\section*{A selective window set by a three-atom ensemble}

\subsection*{Premises}

A cyclic deposition process grows Ru on one area of a wafer and leaves stray Ru atoms on a neighbouring Al$_2$O$_3$ area that is meant to stay uncoated. We model the oxide by four premises.

\begin{enumerate}
\item The oxide is divided into equal patches. They are empty before the first cycle and do not influence one another.
\item The number $k$ of Ru atoms that stick to a patch in one cycle is independent of all earlier cycles and has a Poisson distribution with mean $u>0$:
\begin{equation}
p_k=\mathrm{e}^{-u}\,\frac{u^k}{k!},\qquad k=0,1,2,\dots
\label{eq:poisson}
\end{equation}
\item An atom stays in the patch where it has stuck.
\item A patch that holds at least $m$ atoms is catalytic, meaning that it can start the growth of metal. We call such a patch active and do not follow its later growth.
\end{enumerate}

For Ru on Al$_2$O$_3$ we assume the ensemble size $m=3$, and the numerical results below belong to this model. The active fraction $\theta$ is the probability that a given patch is active after $n$ cycles, which equals the expected fraction of active patches. We choose a tolerance $\varepsilon$ with $0<\varepsilon<1$ and call the process selective as long as $\theta\le\varepsilon$. The selective window is the range of cycle numbers that satisfy this condition.

\subsection*{A first count}

\paragraph{Predict.} For small $u$, three atoms land on a patch in a single cycle with probability close to $u^3/6$. Is the active fraction after $n$ cycles then close to $nu^3/6$? If not, which power of $n$ do you expect?

\paragraph{Answer.} By premise 3 a patch keeps its atoms, so the three need not come together. To lowest order in $u$ at fixed $n$ there are three ways to collect them. All three can arrive in one cycle, which can be chosen in $n$ ways, each with weight $u^3/6$. Two can arrive in one cycle and one in another, in $n(n-1)$ ways, each with weight $(u^2/2)\,u$. Or they can arrive in three different cycles, in $n(n-1)(n-2)/6$ ways, each with weight $u^3$. The sum is
\begin{equation}
\frac{n\,u^3}{6}+\frac{n(n-1)\,u^3}{2}+\frac{n(n-1)(n-2)\,u^3}{6}=\frac{(un)^3}{6}.
\label{eq:count}
\end{equation}
The active fraction starts as the cube of the cycle number. This count keeps the lowest order in $u$ and says nothing yet about how large $n$ may be. To find its range we solve the model without expanding.

\subsection*{Four levels}

Describe a patch by four levels: it holds no atom, one atom or two atoms, or it is active. Collect the four probabilities in the column vector $\mathbf P=(P_0,P_1,P_2,P_3)^{\mathsf T}$, with $P_3=\theta$. The initial vector is $(1,0,0,0)^{\mathsf T}$. One cycle multiplies $\mathbf P$ by a matrix $T$, whose entry in row $i$ and column $j$ is the probability of passing from level $j$ to level $i$.

\paragraph{Predict.} Which entries of $T$ vanish, and what is its last column?

\paragraph{Answer.} No atom leaves, so every entry above the diagonal vanishes. An active patch stays active, so the last column has a single entry, equal to one. Each column sums to one, which fixes the last row:
\begin{equation}
T=\begin{pmatrix}
p_0&0&0&0\\
p_1&p_0&0&0\\
p_2&p_1&p_0&0\\
1-p_0-p_1-p_2&1-p_0-p_1&1-p_0&1
\end{pmatrix}.
\label{eq:T}
\end{equation}
Nothing returns from the active level, so the three inactive levels evolve by themselves under the upper left $3\times3$ block $B$. Let $J$ be the $3\times3$ matrix with ones just below the diagonal and zeros elsewhere. It raises the level by one, and $J^3=0$. With the unit matrix $I$ and the probabilities of Eq.~\eqref{eq:poisson},
\begin{equation}
B=\mathrm{e}^{-u}\left(I+uJ+\tfrac12u^2J^2\right)=\mathrm{e}^{-u}\,\mathrm{e}^{uJ},
\label{eq:B}
\end{equation}
because the exponential series of $uJ$ ends after its third term.

\paragraph{Predict.} What is $B^n$? Does it depend on $u$ and $n$ separately?

\paragraph{Answer.} The exponents of the $n$ factors commute and therefore add, giving $B^n=\mathrm{e}^{-un}\mathrm{e}^{unJ}$. The two parameters enter through their product
\begin{equation}
x=un,
\label{eq:x}
\end{equation}
the mean number of random arrivals per patch in $n$ cycles. The first column of $B^n$ gives
\begin{equation}
P_0=\mathrm{e}^{-x},\qquad P_1=x\,\mathrm{e}^{-x},\qquad P_2=\tfrac12x^2\,\mathrm{e}^{-x},
\label{eq:levels}
\end{equation}
and the remaining probability is the active fraction:
\begin{equation}
\theta(x)=1-\mathrm{e}^{-x}\left(1+x+\tfrac12x^2\right).
\label{eq:theta}
\end{equation}
This closed form holds for every $u>0$ and every whole number $n\ge0$.

No constant transfer matrix with fewer than four levels reproduces Eq.~\eqref{eq:theta} for all $n$. By the Jordan normal form, the term $n^2\mathrm{e}^{-un}$ requires a block of size at least three with eigenvalue $\mathrm{e}^{-u}$, and the constant term requires the further eigenvalue one. In this sense the four-level model is the smallest possible.

\subsection*{The cubic law and its range}

\paragraph{Predict.} Treat $x$ as continuous. Which of the probabilities in Eq.~\eqref{eq:levels} equals $\mathrm{d}\theta/\mathrm{d}x$?

\paragraph{Answer.} A single further atom activates a patch if that patch already holds two, so the answer should be $P_2$. Differentiating Eq.~\eqref{eq:theta} confirms this, since all other terms cancel in pairs:
\begin{equation}
\frac{\mathrm{d}\theta}{\mathrm{d}x}=\tfrac12x^2\,\mathrm{e}^{-x}=P_2.
\label{eq:rate}
\end{equation}
Thus $\theta$ rises strictly from zero towards one. Integrate from $0$ to $x$ and write the integration variable as $xs$, with $s$ between $0$ and $1$:
\begin{equation}
\theta=\frac{x^3}{6}\,R(x),\qquad R(x)=\int_0^1 3s^2\,\mathrm{e}^{-xs}\,\mathrm{d}s.
\label{eq:R}
\end{equation}
The factor $x^3/6$ is the cubic law of Eq.~\eqref{eq:count}, and $R$ contains the whole correction.

\paragraph{Predict.} Does the cubic law overestimate or underestimate the active fraction? Is $u\ll1$ enough to make it accurate?

\paragraph{Answer.} The weight $3s^2$ integrates to one, so $R$ is an average of $\mathrm{e}^{-xs}$ and is less than one for $x>0$. The cubic law overestimates. The mean of $s$ under this weight is $3/4$, and Jensen's inequality for the convex exponential supplies a lower bound:
\begin{equation}
\mathrm{e}^{-3x/4}\le R(x)<1\qquad(x>0).
\label{eq:bounds}
\end{equation}
Since $\mathrm{e}^{-3x/4}\ge1-3x/4$, the active fraction falls short of the cubic law by a fraction of at most $3x/4$. Expanding the exponential under the integral gives
\begin{equation}
R(x)=1-\tfrac34x+\tfrac{3}{10}x^2+O(x^3).
\label{eq:Rseries}
\end{equation}
The condition for the cubic law is therefore $un\ll1$, and a small $u$ does not suffice. However small $u$ is, at $x=1$ the cubic law gives $1/6$, whereas Eq.~\eqref{eq:theta} gives $1-5/(2\mathrm{e})=0.0803$. The cubic law is then too large by a factor of $2.08$.

\subsection*{The window}

Because $\theta$ rises strictly, the equation $\theta(x_*)=\varepsilon$ has one positive root. We define the length of the window as $n_*=x_*/u$. The largest whole number of cycles that keeps the process selective is $\lfloor n_*\rfloor$, the integer part of $n_*$. Solving the cubic law in place of Eq.~\eqref{eq:theta} gives the estimate
\begin{equation}
n_0=\frac{y}{u},\qquad y=(6\varepsilon)^{1/3}.
\label{eq:n0}
\end{equation}

\paragraph{Predict.} If you stop at $n_0$, can the tolerance already have been exceeded? If the cubic law is wrong by a fraction near $3x/4$, by what fraction is $n_0$ wrong?

\paragraph{Answer.} At $x=y$, Eqs.~\eqref{eq:R} and \eqref{eq:bounds} give $\theta=\varepsilon R(y)<\varepsilon$. The tolerance has not been reached, and $n_0<n_*$. Taking a cube root divides a small relative error by three, so the error of $n_0$ should be near $y/4$. In detail, the condition $\theta(x_*)=\varepsilon$ and Eq.~\eqref{eq:Rseries} give
\begin{equation}
y=x_*R(x_*)^{1/3}=x_*-\tfrac14x_*^2+\tfrac{3}{80}x_*^3+O(x_*^4).
\label{eq:yx}
\end{equation}
Insert $x_*=y+c_2y^2+c_3y^3+\dots$ and compare powers of $y$. The second order requires $c_2=1/4$. The third requires $c_3=c_2/2-3/80=7/80$. Hence
\begin{equation}
n_*=n_0\left[1+\tfrac14y+\tfrac{7}{80}y^2+O(y^3)\right].
\label{eq:nseries}
\end{equation}

The lower bound on $R$ limits the window from above. Let $z$ be the smaller root of $z\,\mathrm{e}^{-z/4}=y$, which exists for $y\le4/\mathrm{e}$. Then $\theta(z)\ge(z\,\mathrm{e}^{-z/4})^3/6=\varepsilon$, so $x_*\le z$. In terms of the principal branch $W_0$ of the Lambert function, defined by $W\mathrm{e}^{W}=t$ with $W\ge-1$, this root is $z=-4W_0(-y/4)$. The window is thus enclosed by two closed expressions:
\begin{equation}
\frac{y}{u}<n_*\le-\frac{4}{u}\,W_0\!\left(-\frac{y}{4}\right).
\label{eq:bracket}
\end{equation}

\subsection*{Numbers for Ru on Al$_2$O$_3$}

Take the oxide surface to be a basal plane of corundum, with the compiled lattice constant $a=4.7589$~\AA{} (listed by Lallet, 2009; room temperature presumed). The hexagonal surface cell has area $\sqrt3\,a^2/2$. Assume that a patch is a block of $2\times2$ cells, so that its area is $A=2\sqrt3\,a^2=0.785$~nm$^2$. Assume also that Ru atoms stick with a mean density $\sigma=0.001$~nm$^{-2}$ in each cycle. Then
\begin{equation}
u=\sigma A=7.85 \times 10^{-4}.
\label{eq:u}
\end{equation}
The table compares the closed form, Eq.~\eqref{eq:theta}, with the cubic law. In each row their ratio $R$ lies between one and the lower bound in the last column.

\begin{center}
\begin{tabular}{rccccc}
\hline
$n$ & $x$ & $\theta$ & $x^3/6$ & $R$ & $\mathrm{e}^{-3x/4}$\\
\hline
$10$ & $0.00785$ & $8.00 \times 10^{-8}$ & $8.05 \times 10^{-8}$ & $0.9941$ & $0.9941$\\
$100$ & $0.0785$ & $7.59 \times 10^{-5}$ & $8.05 \times 10^{-5}$ & $0.9430$ & $0.9429$\\
$300$ & $0.235$ & $0.00182$ & $0.00217$ & $0.8391$ & $0.8382$\\
$1000$ & $0.785$ & $0.0452$ & $0.0805$ & $0.5619$ & $0.5552$\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} Set the tolerance to $\varepsilon=0.001$. Between which two rows does the window close? Estimate its length from Eq.~\eqref{eq:n0}.

\paragraph{Answer.} It closes between the second and third rows. Here $y=0.182$, and the estimate is $n_0=231.62$. The three terms of Eq.~\eqref{eq:nseries} give $242.81$, and the upper bound of Eq.~\eqref{eq:bracket} is $242.92$. Solving $\theta(x_*)=\varepsilon$ numerically gives
\begin{equation}
x_*=0.1905,\qquad n_*=242.87.
\label{eq:nstar}
\end{equation}
The window is longer than its estimate by $4.9$ per cent, and $242$ whole cycles are selective. If the growth area gains an assumed $0.05$~nm per cycle from the first cycle on, it carries $12.1$~nm of Ru after these cycles.

\paragraph{Predict.} At the end of the window a fraction $\varepsilon$ of the patches is active. Is the fraction that holds any Ru of about the same size?

\paragraph{Answer.} It is much larger. At $x_*$, Eq.~\eqref{eq:levels} gives $P_1+P_2=0.172$, which is $172$ times the tolerance. Averaged over the oxide, these inactive patches hold $(P_1+2P_2)/A=0.239$ atoms per nm$^2$. For small $x$ the number of stray atoms grows linearly while the active fraction grows cubically, so a tolerance on active patches is a weaker demand than the same tolerance on patches that contain metal.

How far does the active fraction lag behind the fraction of patches that hold only one or two atoms? The plot shows $\theta$, its cubic law and $P_1+P_2$ against $n$ for $u=7.85 \times 10^{-4}$; on the logarithmic axes $\theta$ starts with slope three and $P_1+P_2$ with slope one. Where $\theta$ crosses the tolerance $\varepsilon=0.001$, at $n_*=242.9$, it still lies more than two decades below $P_1+P_2$ and close to the cubic law, which overestimates it increasingly at larger $n$.

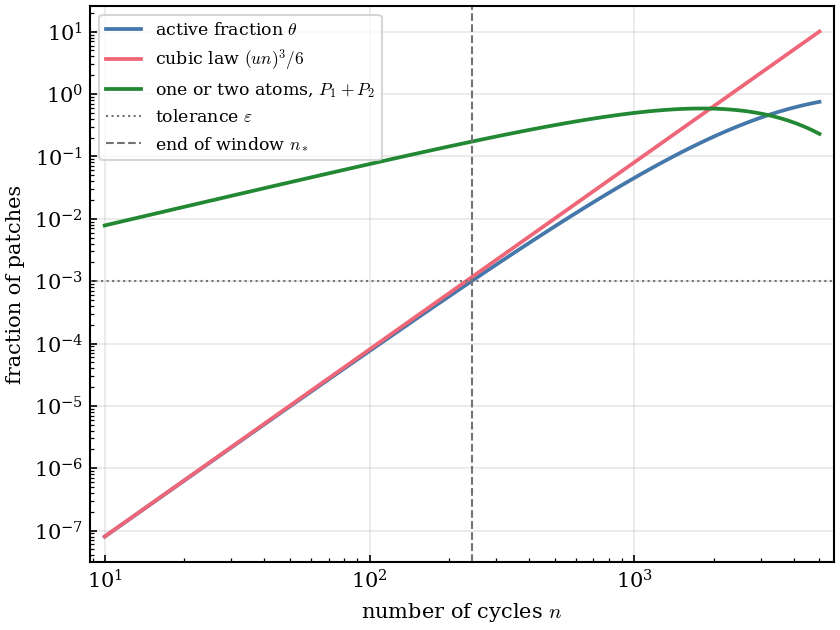

\paragraph{Predict.} What happens to the window if $u$ is halved? What happens if the tolerance is divided by $1000$?

\paragraph{Answer.} The root $x_*$ does not contain $u$, so halving $u$ doubles $n_*$. The tolerance enters $n_0$ through a cube root, so the stricter tolerance divides $n_0$ by ten, to $23.16$. The numerical root is then $n_*=23.27$. The relative error of the estimate has fallen together with $y$, as Eq.~\eqref{eq:nseries} requires.

\subsection*{Comparison with a general ensemble size}

\paragraph{Predict.} Keep the four premises and let $m$ be any positive whole number. What replaces the factor $1/6$ in the cubic law, the mean $3/4$ in the bound, and the correction $y/4$ in the window?

\paragraph{Answer.} There are now $m$ inactive levels, and $J$ is an $m\times m$ matrix with $J^m=0$. The relation $B=\mathrm{e}^{-u}\mathrm{e}^{uJ}$ is unchanged, so $P_k=\mathrm{e}^{-x}x^k/k!$ for $k<m$. The derivative of the active fraction is $P_{m-1}$, and the substitution used for Eq.~\eqref{eq:R} gives
\begin{equation}
\theta_m=1-\mathrm{e}^{-x}\sum_{k=0}^{m-1}\frac{x^k}{k!}
=\frac{x^m}{m!}\int_0^1 m\,s^{m-1}\mathrm{e}^{-xs}\,\mathrm{d}s.
\label{eq:general}
\end{equation}
The weight $m\,s^{m-1}$ has mean $m/(m+1)$. The integral therefore lies between $\mathrm{e}^{-mx/(m+1)}$ and one, and its expansion begins with $1-mx/(m+1)$. The general statement follows:
\begin{equation}
\theta_m\simeq\frac{(un)^m}{m!}\quad(un\ll1),\qquad
n_0=\frac{(m!\,\varepsilon)^{1/m}}{u}.
\label{eq:statement}
\end{equation}
To find the range of the second formula, put $q=(m!\,\varepsilon)^{1/m}/(m+1)$. The arguments that led to Eqs.~\eqref{eq:nseries} and \eqref{eq:bracket}, with an $m$th root in place of the cube root, give
\begin{equation}
\frac{n_*}{n_0}=1+q+O(q^2),\qquad
1<\frac{n_*}{n_0}\le-\frac{W_0(-q)}{q},
\label{eq:generalbracket}
\end{equation}
where the upper bound requires $q\le1/\mathrm{e}$. For $m=3$ we have $q=y/4$ and recover the four-level results. Both bounds tend to one as $\varepsilon\to0$ at fixed $m$, whatever the value of $u$. A small tolerance thus makes the estimate accurate, and a small $u$ makes the window long.

With the same $u$ and $\varepsilon=0.001$, the roots of $\theta_m=\varepsilon$ compare with Eq.~\eqref{eq:statement} as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$m$ & $n_0$ & $n_*$ & $n_*/n_0$ & $1+q$\\
\hline
1 & $1.27$ & $1.28$ & $1.0005$ & $1.0005$\\
2 & $57.00$ & $57.87$ & $1.0152$ & $1.0149$\\
3 & $231.62$ & $242.87$ & $1.0485$ & $1.0454$\\
4 & $501.71$ & $546.26$ & $1.0888$ & $1.0787$\\
\hline
\end{tabular}
\end{center}

If one atom sufficed to start growth, the window would contain a single whole cycle. Requiring three atoms lengthens $n_*$ by a factor of $190$ at the same arrival rate. Equation~\eqref{eq:statement} estimates this factor as $6^{1/3}\varepsilon^{-2/3}=182$.

\subsection*{What the arrival statistics contribute}

Return to $m=3$ and replace premise 2 by each of two self-limiting rules in turn.

\paragraph{Predict.} Suppose that a patch accepts at most one atom per cycle: it gains one with probability $u<1$ and none otherwise, independently in each cycle. Which terms of Eq.~\eqref{eq:count} survive, and how does the window move?

\paragraph{Answer.} The three atoms must come in different cycles, so the third term survives and the other two drop out. The number of atoms now has a binomial distribution, and
\begin{equation}
\theta_{\mathrm{bin}}=1-(1-u)^n-nu(1-u)^{n-1}-\tfrac12n(n-1)u^2(1-u)^{n-2}.
\label{eq:binomial}
\end{equation}
Its lowest order in $u$ is the cubic law multiplied by $(1-1/n)(1-2/n)$. Under this rule the cubic law needs $n\gg1$ as well as $un\ll1$. Since $n(n-1)(n-2)=(n-1)^3-(n-1)$, a long window at small tolerance should move later by about one cycle. Solving $\theta_{\mathrm{bin}}=\varepsilon$ for real $n$ with our numbers gives $243.77$, later than $n_*$ by $0.91$ cycle.

\paragraph{Predict.} Suppose instead that a patch consists of three sites. Each receives independent Poisson arrivals with mean $u/3$ per cycle, keeps the first atom and rejects all later ones. Does the active fraction still start as $x^3/6$?

\paragraph{Answer.} A site is still empty with probability $\mathrm{e}^{-x/3}$, and activation needs all three sites filled. Thus
\begin{equation}
\theta_{\mathrm{site}}=\left(1-\mathrm{e}^{-x/3}\right)^3=\frac{x^3}{27}+O(x^4),\qquad
n_{\mathrm{site}}=-\frac{3}{u}\ln\!\left(1-\varepsilon^{1/3}\right),
\label{eq:threesites}
\end{equation}
where $n_{\mathrm{site}}$ is the length of the window. The power is still three, but the coefficient is $2/9$ of its former value. This factor is $3!/3^3$, the probability that three arrivals fall on three different sites. With our numbers $n_{\mathrm{site}}=402.9$. As $\varepsilon\to0$, the ratio $n_{\mathrm{site}}/n_0$ tends to $(9/2)^{1/3}=1.65$, so a stricter tolerance does not remove the difference.

\paragraph{Predict.} Divide the same patch into $S\ge3$ such sites, each with mean $u/S$, and let any three filled sites activate it. What happens as $S$ grows?

\paragraph{Answer.} Each site is filled with probability $1-\mathrm{e}^{-x/S}$. Subtract from one the binomial probabilities of zero, one and two filled sites, and write $b=\mathrm{e}^{x/S}-1$:
\begin{equation}
\theta_S=1-\mathrm{e}^{-x}\left[1+Sb+\tfrac12S(S-1)\,b^2\right].
\label{eq:sites}
\end{equation}
For assumed site numbers $S=12$ and $S=100$, the windows are $265.7$ and $245.3$ cycles long, approaching $n_*=242.9$. As $S\to\infty$, $Sb$ tends to $x$ and Eq.~\eqref{eq:sites} becomes Eq.~\eqref{eq:theta}.

For a general ensemble size $m\le S$, the lowest order in $x$ comes from choosing $m$ sites, each filled with probability $x/S$ to that order:
\begin{equation}
\theta_S\simeq\binom{S}{m}\left(\frac{x}{S}\right)^m
=\frac{x^m}{m!}\prod_{j=0}^{m-1}\left(1-\frac{j}{S}\right).
\label{eq:product}
\end{equation}
At small tolerance the window is therefore that of Eq.~\eqref{eq:statement} with $u$ replaced by the geometric mean of the $m$ sticking rates $u(1-j/S)$ of a patch that already holds $j=0,\dots,m-1$ atoms. The power $\varepsilon^{1/m}$ is set by the ensemble size, and the full formula $n_0=(m!\,\varepsilon)^{1/m}/u$ is recovered for $S\to\infty$, where the atoms already present no longer lower the rate at which the next one sticks.